# The time that the secular approximation leaves out

Two quantum dots in series, one level each, at most one extra electron on the pair, large bias. I have the current from the master equation that keeps the coherence between the dots (Stoof-Nazarov, black) and from the secular version, which drops the coherence between the energy eigenstates (dashed green). In (a) the two draw together as the levels are detuned. To see how the gap closes, I also plotted the difference in $e/I$, the mean time per electron.

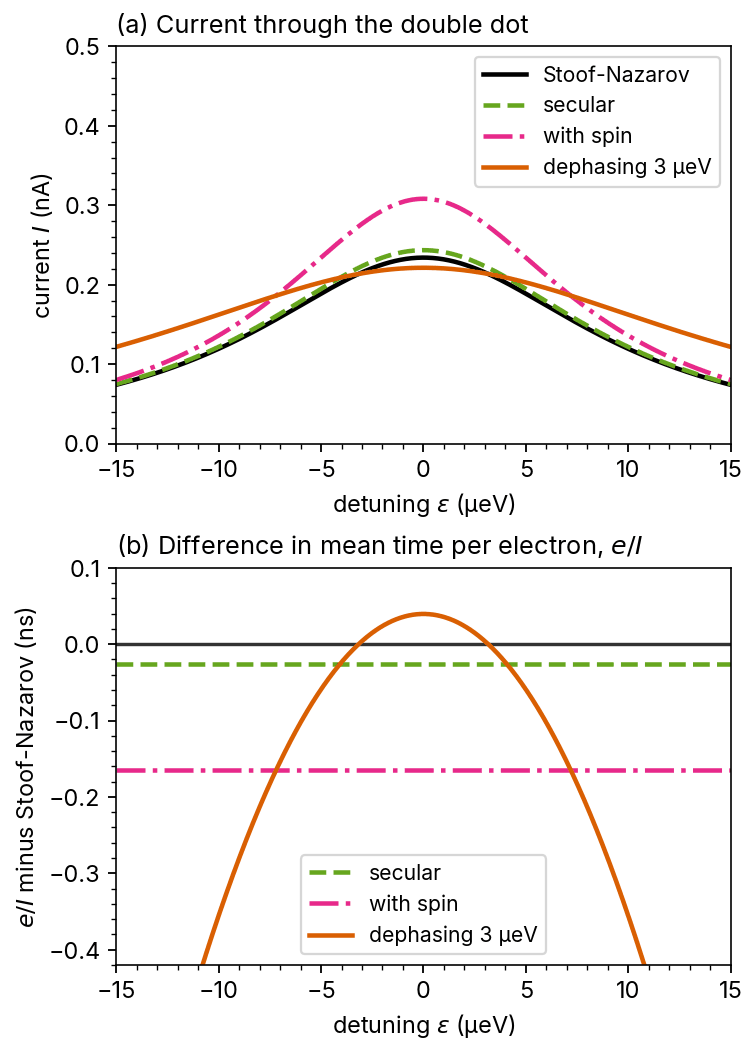

In time, the gap doesn't close at all. Follow the dashed green line in (b) from edge to edge: the secular electron is early by the same amount at every detuning.

So one fixed piece of the cycle must be missing. Candidate: the transfer between the dots. With tunnel coupling $t$ and drain rate $\Gamma_R$ (both in µeV, $\hbar=1$), the transfer contributes

$$\frac{1}{W}=\frac{\varepsilon^2}{t^2\Gamma_R}+\frac{\Gamma_R}{4t^2}.$$

The second term exists because the drain damps the coherence through which the electron crosses. It doesn't contain $\varepsilon$. For $t=5$ and $\Gamma_R=4$ it is $4/100=0.04$ µeV⁻¹, and with $\hbar=0.658$ µeV ns that makes 0.026 ns. The green line lies at that depth.

That gives me a picture for "dropping the coherence": on resonance, the secular electron crosses between the dots in no time. Off resonance it is still let off the same 0.026 ns, but from a longer cycle. Using $e=0.160$ nA ns and the black curve, the cycle is about 0.68 ns at the peak and 2.2 ns at the edges, so the omission shrinks from roughly 4% to 1%.

Now weaken the coupling to $t=1$ µeV, staying on resonance. The missing time grows 25-fold, to 0.66 ns. The secular cycle there doesn't depend on $t$, so I can take it from the green peak in (a): $0.160/0.243\approx0.66$ ns. The two are equal. The true cycle would be twice the secular one, and the secular current too large by a factor of 2. What looks like a thin sliver between two curves here is the whole bottleneck once the dots are nearly disconnected.

The other lines sort themselves the same way. Spin (magenta) doubles the ways in and halves the wait for refilling, again a fixed saving; twice the depth of its line is the full spinless wait. Dephasing (orange) bends, so it must act on the part that knows $\varepsilon$. It raises the damping of the coherence from 2 to 5 µeV, and equal transfer times require $\varepsilon^2=2\times5$ µeV². Squaring the detuning where orange crosses zero confirms it.